Orbital quenching and the g shift: an inverse problem for Ni²⁺ in MgO

Problem

The following values for MgO doped with Ni²⁺ (d⁸) were made for this exercise. The errors are independent standard deviations, and the temperatures are taken as free of error.

Isotropic spin-resonance factor: g = 2.214 ± 0.002
Lowest spin-allowed d–d transition: Δ/hc = (8600 ± 100) cm⁻¹
Susceptibility at T₁ = 50 K: χ₁ = 1.031 × 10⁻⁴ ± 2 × 10⁻⁷
Susceptibility at T₂ = 300 K: χ₂ = 1.779 × 10⁻⁵ ± 4 × 10⁻⁸

The susceptibilities are SI volume values, χ = μ₀M/B, with the host contribution subtracted. Find the number density n of the ions, the factor κ by which their orbital moment is reduced, and their spin–orbit constant, each with its error. Then predict the g values of a d⁹ ion with the same parameters.

Model

The ions are independent and occupy octahedral sites. The cubic field places the e orbitals Δ = 10Dq above the t₂ orbitals. All states are even, so the parity label is dropped. Angular momenta are in units of ħ, and gₑ = 2.0023. Within the Hund's-rule term (L, S) the perturbation is

V = λ L·S + μB B·(κL + gₑS),  (1)

with λ and κ > 0 as free parameters. We work to second order in V, assuming |λ| ≪ Δ and μB B ≪ kB T ≪ Δ.

The constant λ is related to the one-electron coupling ζ Σ l·s by the state M_L = L, M_S = S, in which λLS = ζ Σ mₗmₛ. Below half filling all spins are up and the sum is L/2. Above half filling the five up spins contribute zero and the down spins carry L, so the sum is −L/2. Hence

λ = ±ζ/(2S),  (2)

with the minus sign for a shell more than half full.

The F term of d³ and d⁸ splits into A₂ + T₂ + T₁, with A₂ lowest. The D term of high-spin d⁴ and of d⁹ splits into E + T₂, with E lowest. In each case the T₂ level is reached by moving one electron from t₂ to e. It belongs to the same free-ion term as the ground level and has the same repulsion energy, so it lies Δ above it.

The quenching theorem

L is Hermitian and odd under time reversal, so in a basis of real orbital functions its matrices are imaginary and antisymmetric. It also transforms as T₁. It can therefore have matrix elements within a level Γ only if the antisymmetric part of Γ⊗Γ contains T₁.

For A₁ and A₂ there is no antisymmetric part. For E, the product E⊗E = A₁ + A₂ + E has the antisymmetric part A₂. With P the projector on an A or E level, it follows that

P L P = 0.  (3)

To first order such a level has the Zeeman energy gₑμB B·S and no spin–orbit splitting.

Second order

The part of V that leads out of the ground level is L·(λS + κμB B). It leads to T₂ alone: in the F term because A₂⊗T₁ = T₂, and in the D term because there is no other level. All energy denominators equal Δ, and closure gives

H_eff = gₑμB B·S − Σᵢⱼ Λᵢⱼ (λSᵢ + κμB Bᵢ)(λSⱼ + κμB Bⱼ),
Λᵢⱼ = P LᵢLⱼ P/Δ.  (4)

Take the cubic axes as x, y, z. The products LᵢLⱼ with i ≠ j span T₁ + T₂, neither of which occurs in A₂⊗A₂ or E⊗E. Thus the components with i ≠ j vanish, and the others obey the sum rule

Λxx + Λyy + Λzz = L(L + 1)P/Δ.  (5)

The terms of (4) linear in B give the g factors. The terms −κ²μB²ΛᵢᵢBᵢ² give a moment proportional to the field, which is the temperature-independent paramagnetism χ₀. Along axis i,

gᵢ = gₑ − 2κλΛᵢᵢ,  χ₀,ᵢ = 2nμ₀κ²μB²Λᵢᵢ.  (6)

For A₂ the three axes are equivalent and L = 3, so Λᵢᵢ = 4/Δ and

g = gₑ − 8κλ/Δ,  χ₀ = 8nμ₀κ²μB²/Δ.  (7)

The λ² term is proportional to S(S + 1) and shifts all spin states equally.

For E, consider the orbital state cos θ |z²⟩ + sin θ |x²−y²⟩. The first function has M_L = 0 and the second is a combination of M_L = ±2, so Λzz has the expectation value 4 sin²θ/Δ. Threefold rotations give 4 sin²(θ + π/3)/Δ for Λxx and 4 sin²(θ − π/3)/Δ for Λyy. The mean over the axes is 2/Δ for every θ, as (5) requires for L = 2:

⟨g⟩ = gₑ − 4κλ/Δ,  ⟨χ₀⟩ = 4nμ₀κ²μB²/Δ.  (8)

At equal κ, λ, Δ and n, the mean shift and the mean χ₀ are half those of A₂.

Inversion

By (7), g and Δ fix the product κλ but not its factors. The susceptibility separates them. For S = 1 the spin partition function is 1 + 2 cosh x, with x = gμB B/(kB T), and the mean spin moment at small x is 2gμB x/3. Therefore

χ = C/T + χ₀,  C = 2nμ₀g²μB²/(3kB).  (9)

The unknown density cancels from the ratio

τ = C/χ₀ = g²Δ/(12κ²kB).  (10)

The data supply τ through r = χ₂T₂/(χ₁T₁) = (τ + T₂)/(τ + T₁), and C through the difference χ₁ − χ₂:

τ = (T₂ − rT₁)/(r − 1),  C = T₁T₂(χ₁ − χ₂)/(T₂ − T₁).  (11)

A positive τ exists when 1 < r < T₂/T₁. Solving (10), (7) and (9) in turn gives

κ = g √[Δ/(12kB τ)],
λ = −(g − gₑ) √(3kB τΔ)/(4g),
n = 3kB C/(2μ₀g²μB²).  (12)

The data yield r = 1.0353, τ = 7000 K, C = 0.005119 K and χ₀ = 7.3 × 10⁻⁷. Since g > gₑ, λ is negative, as (2) requires for d⁸, and ζ = −2λ.

Propagation of errors

Differentiating (11) gives δτ/τ = −A δr/r, where δr/r = δχ₂/χ₂ − δχ₁/χ₁ and

A = r(T₂ − T₁)/[(r − 1)(T₂ − rT₁)] = 29.5.  (13)

The factor 1/(r − 1) amplifies the error: 0.30 % in r becomes 8.8 % in τ. To first order in the errors, (12) gives

δκ/κ = δg/g + ½ δΔ/Δ + ½ A δr/r,
δλ/λ = gₑ δg/[g(g − gₑ)] + ½ δΔ/Δ − ½ A δr/r,
δn/n = (δχ₁ − δχ₂)/(χ₁ − χ₂) − 2 δg/g.  (14)

Adding the independent contributions in quadrature, we obtain

κ = 0.848 ± 0.038,
λ/hc = (−268 ± 12) cm⁻¹,
ζ/hc = (537 ± 24) cm⁻¹,
n = (2.001 × 10²⁰ ± 6 × 10¹⁷) cm⁻³.

These are parameters of the second-order model, and the errors are those that the data carry into it. The ratios assumed small are |λ|/Δ = 0.031 and kB T₂/Δ = 0.024. The value of κ lies 4.1 standard deviations below unity.

The ratio r supplies 98 % of the variance of κ, and it enters κ and |λ| with opposite signs. Multiplying the first two lines of (14) and averaging gives a correlation coefficient of −0.94 between κ and |λ|. In their product r cancels:

δ(κλ)/(κλ) = δg/(g − gₑ) + δΔ/Δ.  (15)

The product is thus known to 1.5 %, against 4.4 % for κ and 4.5 % for λ.

Which pairs of κ and |λ| do the data allow? The plot shows the hyperbola |λ| = (g − gₑ)Δ/(8κ) from (7) at g = 2.214 and Δ/hc = 8600 cm⁻¹, with a curve on either side for one standard deviation of the product, while the vertical lines mark the range κ = 0.848 ± 0.038 that the susceptibilities select. The allowed pairs form a narrow strip along the hyperbola, so a larger κ goes with a smaller |λ|.

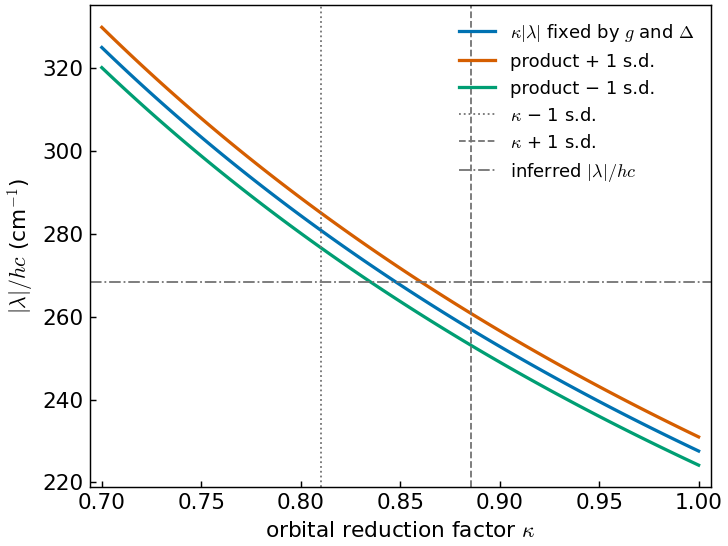

Two systematic errors follow from the same equations. A calibration factor common to χ₁ and χ₂ cancels in r, so it changes n and leaves κ and λ unchanged. A constant background χb left in both values leaves C unchanged and adds to χ₀, so that δκ/κ = χb/(2χ₀). A background of 6.4 × 10⁻⁸, which is 0.36 % of χ₂, shifts κ by one standard deviation.

Prediction for an E term

A model d⁹ ion with the same κ, ζ and Δ has S = ½, so by (2) its λ = −ζ is twice that of d⁸. This doubling cancels the factor ½ between (8) and (7). Its mean g shift equals that of the d⁸ ion, while its mean χ₀ per ion is half as large.

Suppose that a distortion holds this ion in the state |x²−y²⟩ (θ = π/2) without changing the gap. Then Λzz = 4/Δ and Λxx = Λyy = 1/Δ. In terms of the g of the d⁸ ion, (6) gives

g∥ = gₑ + 2(g − gₑ) = 2.426 ± 0.004,
g⊥ = gₑ + ½(g − gₑ) = 2.108 ± 0.001.

Both depend on the parameters through κζ/Δ, which the resonance fixes by itself, so the errors of Δ and of the susceptibilities drop out of this prediction.